Does the dose-rate dependence of the amorphisation temperature give a defect's migration energy?

QUESTION

I have a kinetic simulation of Si implanted into a model GaAs layer near room temperature. The layer is uniform, starts without defects, and sees a constant ion flux J at constant temperature T.

One kind of point defect is followed. The beam creates it bound to a damage site, at a rate GJ per volume and time, with an assumed G = 10⁸ cm⁻¹. A bound defect can be released. An unbound defect hops until it is annihilated or bound again. The layer counts as amorphous when the density n of bound defects reaches an assumed n_c = 2 × 10²¹ cm⁻³.

Every thermal event has the rate ν₀ exp(−barrier/(kT)), summed over all directions. For ν₀ the model assumes the speed of light times the LO wavenumber of GaAs, 293 cm⁻¹ (compiled value, Han 2011), which makes ν₀ = 8.78 × 10¹² s⁻¹. I cannot see the barriers, but I can read the event log:

• The critical temperature for unlimited dose is T₁ = 290 K at J₁ = 10¹² cm⁻² s⁻¹ and T₂ = 313 K at J₂ = 10¹³ cm⁻² s⁻¹.
• At 300 K an unbound defect waits 3 × 10⁻⁵ s on average before it hops.
• A hop of an unbound defect ends in annihilation with probability a = 0.023 and in renewed binding with probability b = 0.077, at every temperature I ran.

What is the migration energy E_m, meaning the hop barrier of the unbound defect? And what is the critical dose at 300 K and flux J₂?

ANSWER

The two critical temperatures give an activation energy E = 0.783 eV. That is the barrier for release, not for migration. The migration energy is E_m = 0.501 eV, and it takes the hop log to find it. The critical dose is 2.35 × 10¹³ cm⁻².

I'll start with the rate law, which is sound, then show how it leads to a wrong migration energy.

1. The rate law and the fit

Let bound defects be lost at a rate r per defect:

dn/dt = GJ − r n, with r = ν exp(−E/(kT)) and n(0) = 0.

For constant J and T the solution is

n(t) = (GJ/r) [1 − exp(−rt)].

So n rises towards GJ/r. It reaches n_c after a finite time if GJ/r > n_c. The boundary is r(T_c) = GJ/n_c. For ν n_c > GJ this gives

T_c = E / (k ln(ν n_c/(GJ))).

Below T_c, set n(t) = n_c and solve for the time. The critical dose Φ_c = Jt is then

Φ_c = −(J/r) ln(1 − r n_c/(GJ)).

As r → 0 it tends to n_c/G, the dose needed without any recovery.

To fit E, take the logarithm of the boundary condition:

ln J = ln(ν n_c/G) − E/(kT_c).

Subtracting this equation for the two readings removes ν, n_c and G:

E = k ln(J₂/J₁) / (1/T₁ − 1/T₂) = 0.783 eV.

Putting E back, with the assumed G and n_c, gives ν = 2.03 × 10¹² s⁻¹.

2. A wrong attempt

WRONG: the argument W1 to W4 ends in a false migration energy.

W1. Defects disappear by hopping to a place where they are annihilated.

W2. The loss rate r is therefore a fixed fraction of the hop rate, and the fitted E is the migration energy: E_m = E = 0.783 eV.

W3. The fraction is ν/ν₀ = 0.231. It lies between 0 and 1, as a probability per hop must.

W4. An unbound defect at 300 K therefore waits exp(E/(kT))/ν₀ = 1.63 s before it hops.

Notice that W3 looks like a successful check. It tests whether the prefactor can be read as a probability, but it does not test which event has the barrier E.

3. The symptom

The log contradicts W4. The unbound defect waits 3 × 10⁻⁵ s, while the attempt predicts 1.63 s. The prediction is too long by a factor of 5.42 × 10⁴.

There is a second contradiction. W3 requires a hop to end in annihilation with probability 0.231, but the log says 0.023.

4. The faulty line

The fault is in W2. The fit determines how r changes with temperature:

E = −d(ln r)/d(1/(kT)).

To call this the migration energy, you need to know that r divided by the hop rate does not depend on temperature. The critical temperatures don't tell you that. In your model, a stored defect has to be released before it can make its first free hop. If the release barrier differs from the hop barrier, the steady-state ratio of unbound to bound defects changes with temperature.

5. The mended derivation

Let f be the density of unbound defects. Write the hop rate as

Γ = ν₀ exp(−E_m/(kT)).

Write the release barrier as E_m + E_b. This defines E_b as the extra cost of release compared with a free hop. The rates are then

release: k_d = ν₀ exp(−(E_m + E_b)/(kT))
annihilation: k_a = aΓ
renewed binding: k_b = bΓ

and the two densities obey

dn/dt = GJ − k_d n + k_b f
df/dt = k_d n − (k_a + k_b) f.

In the steady state the second equation gives f = k_d n/(k_a + k_b). Adding the two equations gives GJ = k_a f. Together,

GJ = r n, with r = k_d k_a/(k_a + k_b).

The hop rate Γ cancels from k_a/(k_a + k_b), which leaves

r = q ν₀ exp(−(E_m + E_b)/(kT)), with q = a/(a + b).

This has the form used in the fit, with

E = E_m + E_b and ν = q ν₀.

The steady state does set the critical temperature. At time t, n equals GJ times the integral, over ages from 0 to t, of the probability that a defect created bound is bound at that age. A probability is not negative, so n never falls on its way to the steady value. Amorphisation at unlimited dose is therefore decided by comparing that value with n_c.

The log lets you test the prefactor. It gives q = 0.230, and the fit gives ν/ν₀ = 0.231. They agree within one percent. The number that W3 took for an annihilation probability per hop is the probability that a released defect is annihilated before it is bound again.

The critical temperatures contain E_m and E_b through their sum. If you raise one and lower the other by the same amount, r stays the same and so does every T_c. More readings of T_c in this model cannot separate them.

The waiting time can. It is the inverse hop rate, so

E_m = kT ln(ν₀ × waiting time) = 0.501 eV
E_b = E − E_m = 0.282 eV.

This is the further evidence that the wrong attempt lacked.

Inverse temperature is varied in the plot of the hop rate Γ, the hop rate of the wrong attempt and the loss rate r, with the barriers and prefactors held fixed. The two critical temperatures fix the line for r, and the wrong hop rate runs parallel to it because both have the barrier E = 0.783 eV. The logged waiting time at 300 K puts Γ far above both, on a less steep line with the barrier E_m = 0.501 eV.

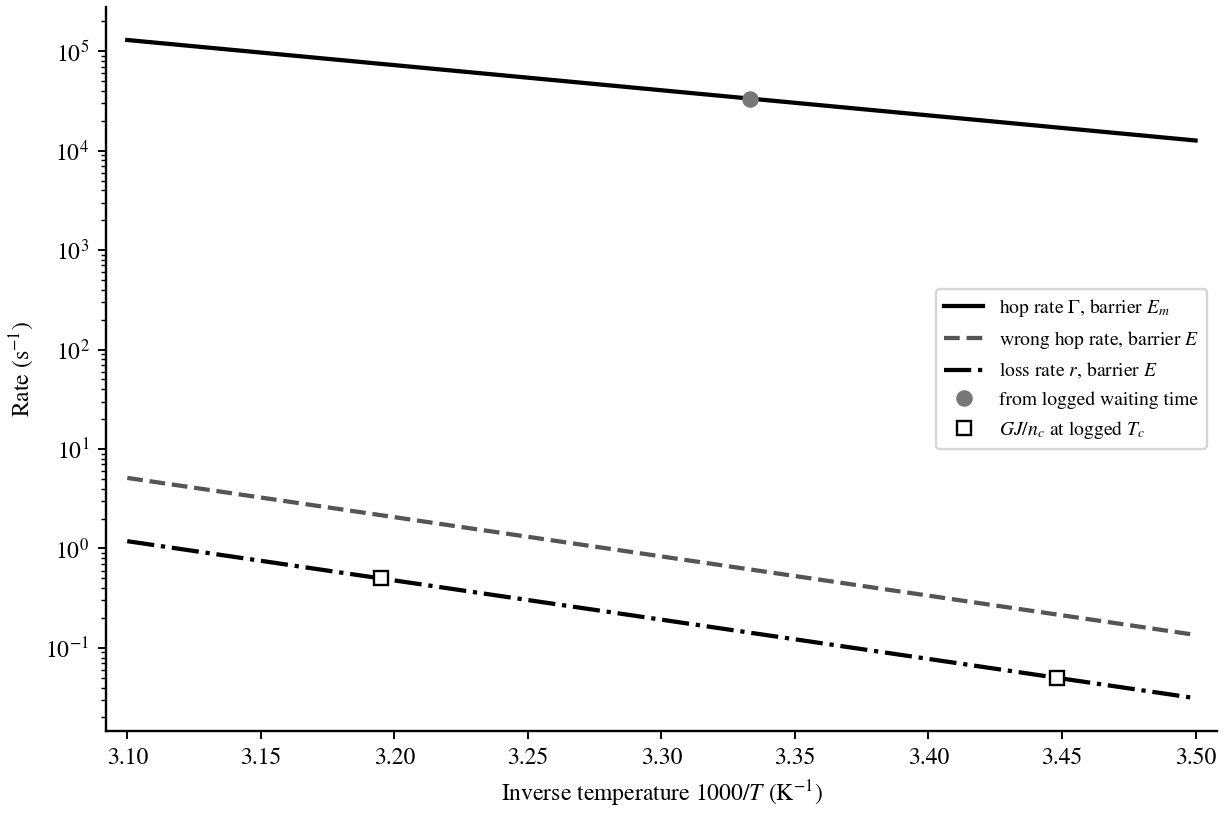

6. The critical dose

For the time course, let the unbound density follow the bound one, which means setting df/dt = 0. The pair of equations then reduces to dn/dt = GJ − r n with the same r.

At 300 K the fit gives r = 0.142 s⁻¹. At flux J₂ the ratio r n_c/(GJ₂) is 0.284. It is below 1, so a finite critical dose exists:

Φ_c = −(J₂/r) ln(1 − r n_c/(GJ₂)) = 2.35 × 10¹³ cm⁻².

Without recovery it would be n_c/G = 2.00 × 10¹³ cm⁻².

You can check the step df/dt = 0 by solving both equations together, with the logged waiting time and probabilities. That gives 2.35 × 10¹³ cm⁻², which agrees within one percent.

7. The size of the error

For your model of Si into GaAs at 300 K:

Migration energy
  wrong: 0.783 eV
  mended: 0.501 eV
  error: 0.282 eV too high

Hop rate of an unbound defect
  wrong: 0.615 s⁻¹
  mended: 3.33 × 10⁴ s⁻¹
  error: too low by a factor exp(E_b/(kT)) = 5.42 × 10⁴

Root-mean-square distance in a given time
  error: too short by a factor of 233

The last line takes independent hops of equal length in random directions, before annihilation or renewed binding. The mean square distance is then proportional to the number of hops, so the distance changes by the square root of the rate factor.

The critical temperature and the critical dose do not suffer from this error, provided you keep the fitted r. They depend on how fast bound defects are lost, whatever name you give to E.

The same confusion can also run the other way. Suppose you take the correct migration energy from the hop log and put it into the T_c formula in place of E, keeping the fitted ν. At flux J₂ you would get

E_m / (k ln(ν n_c/(GJ₂))) = 200 K,

although the log says 313 K. The formula needs the activation energy of r, which here is E_m + E_b.

So use E = 0.783 eV for amorphisation and E_m = 0.501 eV for the motion of unbound defects. Both are results of your model with its assumed ν₀, not measured properties of GaAs.